Dear colleague,

In your interdiffused Hg$_{1-x}$Cd$_x$Te epilayer the gap changes with depth, and a minority electron in it feels a force even where the layer is neutral. I derive that force below. In a uniformly doped, quasi-neutral p layer it is

$$F_n=-\frac{d}{dz}\left[E_g-kT\ln(N_cN_v)\right],$$

whatever fraction of the gap change falls in the conduction band. You therefore need no band offset to predict it.

## Premises and conventions

I write $z$ for depth and keep $x$ for composition. A prime means $d/dz$. The elementary charge $q$ is positive, band energies are electron energies, and a current density is positive when positive charge flows towards $+z$. The premises are these.

1. The temperature $T$ is uniform, and everything varies along $z$ alone.
2. The composition varies slowly enough that each depth has its own band edges and effective masses, those of a homogeneous crystal of the local composition.
3. Both bands are parabolic and isotropic, and both carrier populations are nondegenerate.
4. Each band is in internal thermal equilibrium, with quasi-Fermi levels $E_{Fn}$ for electrons and $E_{Fp}$ for holes.
5. Transport is local and linear in the gradients of these levels. Each carrier current is driven by the gradient of its own level.

Let $e_c(z)$ and $e_v(z)$ be the band edges which the local composition would have at zero electrostatic potential. With the potential $\phi(z)$ present, an electron gains the energy $-q\phi$, so

$$E_c=e_c-q\phi,\qquad E_v=e_v-q\phi,\qquad E_g=E_c-E_v=e_c-e_v. \tag{1}$$

The potential cancels in the gap.

## Carrier densities

For a conduction band of mass $m_c$ with twofold spin degeneracy, the density of states at energy $E$ above $E_c$ is $(2m_c/\hbar^2)^{3/2}\sqrt{E-E_c}/(2\pi^2)$. In the nondegenerate limit the occupation is $e^{-(E-E_{Fn})/kT}$. I multiply the two and integrate from $E_c$ upwards, extending the upper limit to infinity. With

$$\int_0^\infty\sqrt{u}\,e^{-u/kT}\,du=\frac{\sqrt\pi}{2}(kT)^{3/2}$$

the electron density becomes

$$n=N_c\,e^{(E_{Fn}-E_c)/kT},\qquad N_c=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2}. \tag{2}$$

The same integral for empty states in the valence band, with hole mass $m_v$, gives

$$p=N_v\,e^{(E_v-E_{Fp})/kT},\qquad N_v=2\left(\frac{m_vkT}{2\pi\hbar^2}\right)^{3/2}. \tag{3}$$

Both $N_c$ and $N_v$ may depend on $z$ through the masses. Multiplying (2) by (3) yields

$$np=n_i^2\,e^{(E_{Fn}-E_{Fp})/kT},\qquad n_i^2=N_cN_v\,e^{-E_g/kT}. \tag{4}$$

At equilibrium the two quasi-Fermi levels coincide and $np=n_i^2$, which identifies $n_i$ as the local intrinsic density. It contains the gap and the masses, but neither $\phi$ nor the separate edges.

## The current law in a graded crystal

By premise 5 the electron current is a local coefficient times $E_{Fn}'$. The coefficient depends on the composition and the density at that depth, so I can find it from a homogeneous crystal of the same composition and density.

In such a crystal, take $n$ uniform. Equation (2) then makes $E_{Fn}-E_c$ constant, so $E_{Fn}'=E_c'=-q\phi'=q\mathcal E$, where $\mathcal E=-\phi'$ is the electric field. The drift current there is $q\mu_nn\mathcal E$ by the definition of the mobility $\mu_n$. The coefficient is therefore $\mu_nn$. The same argument for holes gives $\mu_pp$, and

$$J_n=\mu_nn\,E_{Fn}',\qquad J_p=\mu_pp\,E_{Fp}'. \tag{5}$$

Both currents vanish at equilibrium, where the common Fermi level is flat, whatever the grading.

Now solve (2) for the level, $E_{Fn}=E_c+kT\ln n-kT\ln N_c$, and differentiate at constant $T$:

$$J_n=\mu_nn\,E_c'+qD_n\,n'-\mu_nn\,kT\,(\ln N_c)',\qquad D_n=\frac{\mu_nkT}{q}. \tag{6}$$

The second term is diffusion, with the Einstein relation defining $D_n$. The other two are proportional to $n$ itself, and I call them drift.

To read off a force, recall that an electron under a force $F_n$ in a homogeneous crystal moves with mean velocity $\mu_nF_n/q$. Its charge is $-q$, so the drift current is $-\mu_nnF_n$. Comparison with (6) gives

$$F_n=-E_c'+kT(\ln N_c)'=q\phi'-e_c'+kT(\ln N_c)'. \tag{7}$$

The three contributions have different origins:

- $q\phi'=-q\mathcal E$ is the electrostatic force.
- $-e_c'$ is the quasi-electric force proper, from the change of the band edge with composition.
- $kT(\ln N_c)'$ is an entropic force. It pushes electrons towards the composition that offers more thermally accessible states.

For holes, (3) gives $E_{Fp}=E_v-kT\ln p+kT\ln N_v$. Inserting this in (5),

$$J_p=\mu_pp\left[E_v'+kT(\ln N_v)'\right]-qD_p\,p',\qquad D_p=\frac{\mu_pkT}{q}. \tag{8}$$

A hole has charge $+q$, so its drift current is $+\mu_ppF_p$. The force on it is

$$F_p=E_v'+kT(\ln N_v)'=-q\phi'+e_v'+kT(\ln N_v)'. \tag{9}$$

Add (7) and (9). The electrostatic forces are equal and opposite, and by (1) the band-edge terms combine into the gap:

$$F_n+F_p=-\left[E_g-kT\ln(N_cN_v)\right]'=kT\,(\ln n_i^2)'. \tag{10}$$

The last equality follows from the logarithm of (4). The composition profile thus fixes the sum of the two forces. The potential decides how this sum is shared between electrons and holes.

## Eliminating the potential

We could solve for $\phi$ first, but it is shorter to remove it from the electron current. Write $E_{Fn}'=(E_{Fn}-E_{Fp})'+E_{Fp}'$ in (5). The second piece equals $J_p/(\mu_pp)$ by the hole equation. The first follows from the logarithm of (4), $E_{Fn}-E_{Fp}=kT\ln(np/n_i^2)$. Together,

$$J_n=qD_n\left[n'+n(\ln p)'-n(\ln n_i^2)'\right]+r\,J_p,\qquad r=\frac{\mu_nn}{\mu_pp}. \tag{11}$$

Neither neutrality nor uniform doping has been used so far. Equation (11) is equation (6) rearranged under premises 1 to 5. The offsets can still enter through the hole density $p$ and through $J_p$, and the next step deals with both.

## The uniformly doped, quasi-neutral p layer

Three further premises define the layer.

6. The acceptors are fully ionised and their density $N_a$ is uniform.
7. The layer is quasi-neutral, $p=N_a+n$.
8. Injection is low: $n/p\to0$ and $r\to0$, while $|J_p|$ stays within a fixed multiple of $|J_n|$.

I keep $r$ apart from $n/p$ because it also contains the mobility ratio. When electrons are much more mobile than holes, $r\ll1$ is the stricter demand.

From premises 6 and 7, $p'=n'$, so $n(\ln p)'=(n/p)\,n'$. Equation (11) becomes

$$J_n=qD_n\left[\left(1+\frac np\right)n'-n(\ln n_i^2)'\right]+rJ_p. \tag{12}$$

In the limit of premise 8 the term $n/p$ drops out beside 1, and $rJ_p$ drops out beside $J_n$:

$$\boxed{J_n=qD_n\left[n'-n\,(\ln n_i^2)'\right]} \tag{13}$$

An open-circuited layer shows how the last term works. There the total current vanishes, $J_p=-J_n$, and moving $rJ_p$ to the left of (12) multiplies $J_n$ by $1+r$. The current is then the bracketed expression times $qD_n/(1+r)$, which tends to (13) as $r\to0$.

The drift part of (13) is $-qD_nn(\ln n_i^2)'=-\mu_nn\,kT(\ln n_i^2)'$. Setting it equal to $-\mu_nnF_n$ gives

$$\boxed{F_n=kT\,(\ln n_i^2)'=-\frac{d}{dz}\left[E_g-kT\ln(N_cN_v)\right]} \tag{14}$$

Comparison with (10) shows what has happened. The minority electron receives the whole sum, so the force on a majority hole is zero. Uniform doping matters here: if $N_a$ varied, $n(\ln p)'$ in (11) would leave a term $n(\ln N_a)'$ in the bracket of (13), and the electron would feel an additional force $-kT(\ln N_a)'$.

## Where the band offset has gone

You may ask how the conduction-band slope can drop out of a conduction-band current. The answer lies in the field which the holes set up.

In the limit of premise 8, $p$ is uniform and $E_{Fp}$ is flat. Equation (3) then requires $E_v'=-kT(\ln N_v)'$, and with (1)

$$q\phi'=e_v'+kT(\ln N_v)'. \tag{15}$$

Suppose that $N_v$ is uniform and that a fraction $s$ of the gap change lies in the valence band:

$$e_v'=-s\,E_g',\qquad e_c'=(1-s)\,E_g'. \tag{16}$$

Equation (15) gives $q\phi'=-sE_g'$, which means an electric field $\mathcal E=sE_g'/q$. The force (7) on an electron becomes

$$F_n=\underbrace{-s\,E_g'}_{\text{electrostatic}}\;\underbrace{-(1-s)E_g'}_{\text{band edge}}\;+\;kT(\ln N_c)'. \tag{17}$$

The fraction $s$ cancels. If the entire gap change is in the conduction band, $s=0$, the electric field is zero and the electron is pushed by its band edge. If it is all in the valence band, $s=1$, the electron's own edge $e_c$ is flat. The holes would then drift towards the narrow gap, and the field that holds them in place pushes the electrons there with the missing force.

The band edges enter (13) through $(\ln n_i^2)'$ alone, which by (4) contains the gap but not $s$. A transport measurement that obeys (13) therefore carries no information on $s$.

## A form suited to your profiles

Since $n_i^2(n/n_i^2)'=n'-n(\ln n_i^2)'$, equation (13) can be written

$$J_n=qD_n\,n_i^2\,\frac{d}{dz}\left(\frac{n}{n_i^2}\right). \tag{18}$$

If the electron current vanishes throughout a region, $n/n_i^2$ is constant there. The minority density then follows the local $n_i^2$, and its logarithmic slope is

$$\frac{n'}{n}=\frac{F_n}{kT}. \tag{19}$$

The length $kT/|F_n|$ is thus the local decay length of the density in the direction opposite to $F_n$. The mobility does not appear in it.

## The interdiffused profile

For the epilayer I use a model. Two thick layers of compositions $x_a$ (at $z<0$) and $x_b>x_a$ (at $z>0$) meet abruptly at $z=0$ and interdiffuse for a time $t$ with a coefficient $D_i$ that does not depend on composition. The solution of the diffusion equation with this initial step is

$$x(z)=\frac{x_a+x_b}{2}+\frac{x_b-x_a}{2}\,\mathrm{erf}\!\left(\frac zL\right),\qquad L=2\sqrt{D_it}. \tag{20}$$

The gap is assumed to be linear in composition over this interval, $E_g=E_a+\beta(x-x_a)$ with $\beta>0$. Differentiating (20),

$$E_g'=\frac{\beta(x_b-x_a)}{\sqrt\pi\,L}\,e^{-z^2/L^2}. \tag{21}$$

The slope is largest at the original interface, where the gap is $E_m=E_a+\beta(x_b-x_a)/2$.

I further assume that the electron mass is proportional to the gap, $m_c=m_e\,E_g/E_K$ with a constant energy $E_K$ and the free-electron mass $m_e$, and that the hole mass is uniform. Then $N_c\propto E_g^{3/2}$, so $kT(\ln N_c)'=\tfrac32kT\,E_g'/E_g$, while $N_v$ drops out of the derivative. Equation (14) becomes

$$F_n=-\left(1-\frac{3kT}{2E_g}\right)E_g'. \tag{22}$$

The growing mass offers electrons more states on the wide-gap side, and this weakens the push towards the narrow gap. For $E_g>\tfrac32kT$ the net force still points to the narrow gap.

One premise can now be checked: quasi-neutrality. The field $\mathcal E=sE_g'/q$ varies with depth, so Gauss's law demands some charge. With a uniform permittivity $\varepsilon$ and $n/N_a\to0$,

$$p-N_a=\frac{\varepsilon\mathcal E'}{q}=N_a\,\frac{s\lambda^2E_g''}{kT},\qquad \lambda^2=\frac{\varepsilon kT}{q^2N_a}, \tag{23}$$

to first order in $\lambda^2/L^2$, where $\lambda$ is the Debye length of the holes. By (11) a varying $p$ adds the force $-kT(\ln p)'$, which is $-s\lambda^2E_g'''$ to the same order. At $z=0$ the Gaussian in (21) gives $E_g'''=-2E_g'/L^2$. The added force is

$$\delta F_n=+2s\left(\frac{\lambda}{L}\right)^2E_g'. \tag{24}$$

This is where the offset re-enters: through the departure from neutrality, and weighted by $(\lambda/L)^2$.

## Numerical illustration

Take a p-type model epilayer at 150 K, graded from $x_a=$ 0.30 to $x_b=$ 0.36 with an interdiffusion length $L=$ 2000 nm. The acceptor density is 10¹⁶ cm$^{-3}$. The layer is weakly illuminated at open circuit, and the electron density nowhere exceeds 10¹² cm$^{-3}$.

The remaining parameters are assumed: $E_a=$ 0.25 eV, $\beta=$ 1.6 eV, $E_K=$ 10 eV, a hole mass of 0.5 $m_e$, a relative permittivity of 16, and mobilities $\mu_n=$ 10⁴ and $\mu_p=$ 100 cm$^2$/(V s). The results are therefore those of the model.

**Premises.** The ratio $r$ is at most 0.010, so by the open-circuit form of (12) the hole current lowers $J_n$ by no more than about this fraction. The Debye length is 33.8 nm, and (24) changes the force by at most 5.7 × 10⁻⁴ of $E_g'$, reached at $s=1$. The ratio $N_a/N_v$ is 0.0032, consistent with nondegenerate holes.

**Force at the original interface.** Here $E_m=$ 0.298 eV and $kT=$ 12.9 meV. Equation (21) gives $E_g'=$ 271 eV/cm, and the bracket in (22) is 0.935. The table resolves the force according to (17), in eV/cm, for three valence-band fractions.

| $s$ | electrostatic | band edge | density of states | total $F_n$ |
|---|---|---|---|---|
| 0 | 0 | −271 | 17.6 | −253 |
| 1/2 | −135 | −135 | 17.6 | −253 |
| 1 | −271 | 0 | 17.6 | −253 |

The electric field in the layer differs from row to row, while the force on the minority electron stays the same. It equals the force of an ordinary field of 253 V/cm along $+z$ in a homogeneous crystal, and it drives electrons towards the narrow gap at a drift velocity of 2.53 × 10⁶ cm/s.

The conduction-band edge $E_c$ climbs by the full gap change whatever $s$ is, although the zero-potential edge $e_c$ climbs by only half as much for $s=1/2$ and stays flat for $s=1$. The difference between $E_c$ and $e_c$ is the electrostatic energy $-q\phi$ set up by the holes. The edges are plotted against depth in the quasi-neutral limit for $x_a=$ 0.30, $x_b=$ 0.36 and $L=$ 2000 nm, with $\phi$ and the valence-band edge set to zero far on the narrow-gap side.

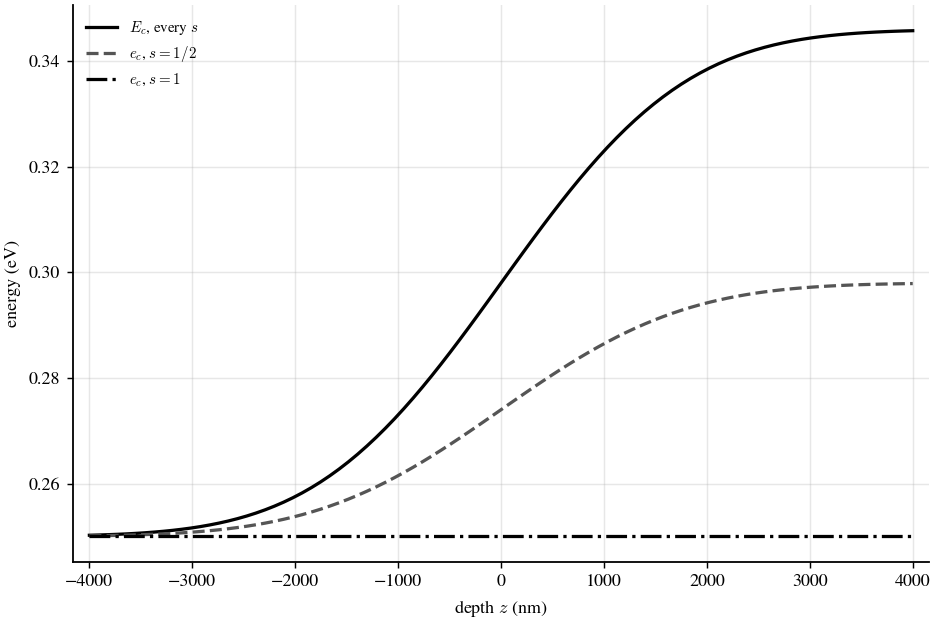

**Density profile.** Where no electron current flows, (19) gives a decay length of 511 nm at the interface. Across the whole graded region the electron density falls by the factor

$$\frac{n_b}{n_a}=\left(\frac{E_b}{E_a}\right)^{3/2}e^{-(E_b-E_a)/kT},$$

with $E_b=E_a+\beta(x_b-x_a)=$ 0.346 eV, which is 9.69 × 10⁻⁴. This ratio, too, is the same for every division of the gap change between the bands.